CAUCHY DISCREPANCY OF A CUBIC CRYSTAL UNDER PRESSURE: SOLUTION KEY

Question. A cubic crystal has an energy made of central pair terms and a term that depends on volume alone. (a) Find its stress. (b) Find C₁₂ and (c) C₄₄ at pressure P. (d) Deduce C₁₂ − C₄₄. (e) Evaluate the difference for a model of NaCl at 25 GPa.

PREMISES AND CONVENTIONS

1. The lattice is static: neither thermal nor zero-point motion enters. The energy per formula unit, of volume Ω, is

   E = U(Ω) + ½ Σₛ Σₜ φ(Rₛₜ).

Here s runs over the ions of one formula unit and t over all other ions of the crystal. The function φ may differ between pairs of species, but for a given pair it depends on the distance R alone. The species labels on φ are suppressed.

2. Every ion sits at a centre of inversion, as in the rock salt structure. A homogeneous strain preserves these centres, so the force on each ion stays zero by symmetry. The ions therefore need no internal displacement, and every interionic vector R = (X, Y, Z) follows the homogeneous strain.

3. The sums converge and may be differentiated term by term. A Coulomb term ±k/R is read as the limit κ → 0 of ±k exp(−κR)/R, taken after the sums and derivatives. The formula unit is neutral, so the reciprocal-space sum has no term at zero wave vector, and the limit is finite.

4. Stress σ is the Cauchy stress, positive in tension. The unstrained crystal is under hydrostatic pressure, σᵢⱼ = −P δᵢⱼ, where P is the total pressure, including the part due to U.

5. The C's are stress-strain coefficients. They give the change of Cauchy stress for a small symmetric strain ε measured from the compressed cubic state:

   C₁₂ = ∂σ₁₁/∂ε₂₂,   C₄₄ = ∂σ₂₃/∂γ, with γ = 2ε₂₃ = 2ε₃₂.

Primes on U mean d/dΩ, and primes on functions of R mean d/dR. Two abbreviations are used:

   g(R) = φ′(R)/R,   h(R) = g′(R)/R.

For any function f of the interionic vector, let

   ⟨f⟩ = (1/Ω) · ½ Σₛ Σₜ f(Rₛₜ).

(a) STRESS

Apply a further small symmetric strain δε to the current state. Then δRᵢ = Σⱼ δεᵢⱼ Rⱼ, and R² = X² + Y² + Z² gives

   δR = Σᵢⱼ Rᵢ Rⱼ δεᵢⱼ / R,   δΩ = Ω Σᵢ δεᵢᵢ.

The work done on the formula unit, Ω Σᵢⱼ σᵢⱼ δεᵢⱼ, equals δE. Comparing coefficients of δεᵢⱼ gives

   σᵢⱼ = U′(Ω) δᵢⱼ + ⟨g Rᵢ Rⱼ⟩.   (1)

In the cubic state σ₁₁ = −P, and the three axes are equivalent. Hence

   ⟨gX²⟩ = ⟨gY²⟩ = ⟨gZ²⟩ = −P − U′.   (2)

(b) COEFFICIENT C₁₂

Let ε₂₂ = e be the only strain. To first order Y changes by eY, while X and Z are fixed. Therefore

   dΩ/de = Ω,   dR/de = Y²/R,   dg/de = g′Y²/R = hY².

Equation (1) for σ₁₁ has three sources of change:

   • U′ changes at the rate ΩU″.
   • The prefactor 1/Ω in the average contributes −⟨gX²⟩.
   • The change of g contributes ⟨hX²Y²⟩.

With Q = ⟨hX²Y²⟩ and equation (2),

   C₁₂ = ΩU″ − ⟨gX²⟩ + Q = Q + P + U′ + ΩU″.   (3)

(c) COEFFICIENT C₄₄

Let ε₂₃ = ε₃₂ = γ/2 be the only strain. To first order Y changes by γZ/2 and Z by γY/2. The trace of the strain is zero, so dΩ/dγ = 0. Further,

   dR/dγ = (Y·Z/2 + Z·Y/2)/R = YZ/R,   dg/dγ = hYZ,

   d(YZ)/dγ = (Y² + Z²)/2.

By (1), σ₂₃ = ⟨gYZ⟩, and thus

   C₄₄ = ⟨hY²Z²⟩ + ½⟨g(Y² + Z²)⟩.

Cubic symmetry makes ⟨hY²Z²⟩ equal to Q. Equation (2) gives the second term, so

   C₄₄ = Q − P − U′.   (4)

(d) CAUCHY DISCREPANCY

Subtracting (4) from (3) removes Q, the one quantity that contains the second derivative of φ:

   C₁₂ − C₄₄ = 2P + 2U′ + ΩU″.   (5)

Pure pair forces. If U is constant, C₁₂ − C₄₄ = 2P. The Cauchy relation C₁₂ = C₄₄ then holds at P = 0 and is broken at any other pressure.

Pure volume energy. If φ = 0, equation (2) gives P = −U′. Equations (3) and (4) then give C₄₄ = 0 and C₁₂ = ΩU″: there is no shear stiffness, as there must be when the energy depends on volume alone.

Which volume terms matter. The last two terms of (5) combine to

   2U′ + ΩU″ = (1/Ω) d(Ω²U′)/dΩ.

They vanish over a range of volumes when Ω²U′ is constant there, that is, when U = A + B/Ω with constants A and B. Such a term leaves C₁₂ − C₄₄ = 2P intact, although for B ≠ 0 it contributes to the pressure.

(e) ILLUSTRATION: A MODEL OF NaCl AT 25 GPa

Data. The compiled values at 300 K are a = 5.64 Å (listed by Wikipedia) and C₁₁ = 49.5 GPa, C₁₂ = 13.11 GPa, C₄₄ = 12.66 GPa (listed by X. Wang et al. 2016). They serve as fitting data for the static model at P = 0.

Model. The ions are assumed to carry charges ±e, to repel nearest neighbours by an assumed term λ exp(−r/ρ), and to keep the rock salt structure. Let r be the nearest-neighbour distance, so that Ω = 2r³. The index 0 marks P = 0, with r₀ = a/2. Let q = r/r₀ and x = Ω/Ω₀ = q³. The volume energy has the assumed form

   U = ½ D₀ Ω₀ x⁻².

Differentiation gives U′ = −D₀x⁻³ and ΩU″ = 3D₀x⁻³, hence

   2U′ + ΩU″ = D₀x⁻³.   (6)

At P = 0, equations (5) and (6) fix D₀ = C₁₂ − C₄₄ = 0.45 GPa.

Equation of state. The energy per formula unit is

   E = −M e²/(4πε₀r) + 6λ exp(−r/ρ) + U.

The Madelung constant follows from Benson's formula,

   M = 12π Σ 1/cosh²(½π√(m² + n²)),   m, n = 1, 3, 5, …,

which gives M = 1.7476. Define P_M = M e²/(4πε₀ · 6r₀⁴) = 10.6 GPa and s = r₀/ρ. Since dΩ = 6r² dr, the pressure is P = −(dE/dr)/(6r²). The condition P = 0 at q = 1 eliminates λ:

   P(q) = −P_M q⁻⁴ + (P_M − D₀) q⁻² exp[s(1 − q)] + D₀ q⁻⁹.   (7)

A uniform strain ε₁₁ = ε₂₂ = ε₃₃ = e changes σ₁₁ by (C₁₁ + 2C₁₂)e and ln Ω by 3e. The bulk modulus is therefore B₀ = (C₁₁ + 2C₁₂)/3 = 25.2 GPa. It also equals −(q/3) dP/dq at q = 1, so (7) gives

   3B₀ = −4P_M + (2 + s)(P_M − D₀) + 9D₀,

   s = (3B₀ + 4P_M − 9D₀)/(P_M − D₀) − 2 = 9.22.

Compression. Solving P(q) = 25 GPa numerically gives q = 0.876 and x = 0.672.

Result. The two contributions to (5) are

   pressure term: 2P = 50.0 GPa,
   remaining term: 2U′ + ΩU″ = D₀x⁻³ = 1.5 GPa.

Their sum is

   C₁₂ − C₄₄ = 51.5 GPa.

In this model the term 2U′ + ΩU″ makes up 2.9 percent of the discrepancy at 25 GPa, and the term 2P, which includes the pressure due to U, makes up the rest.

Equation (5) is plotted here for the model of NaCl as a function of pressure, together with its two terms, with D₀ = 0.45 GPa, P_M = 10.6 GPa and s = 9.22 held fixed. At low pressure the discrepancy levels off at D₀, because the remaining term outweighs 2P. Beyond the crossing of the two terms it approaches the line 2P, since the remaining term grows much more slowly.

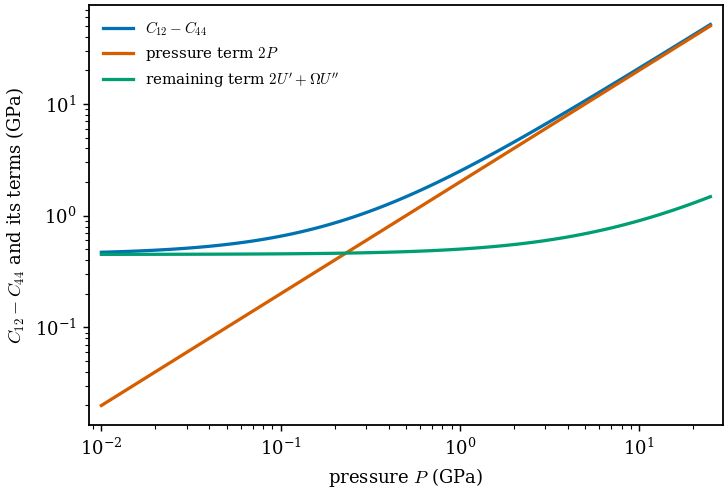

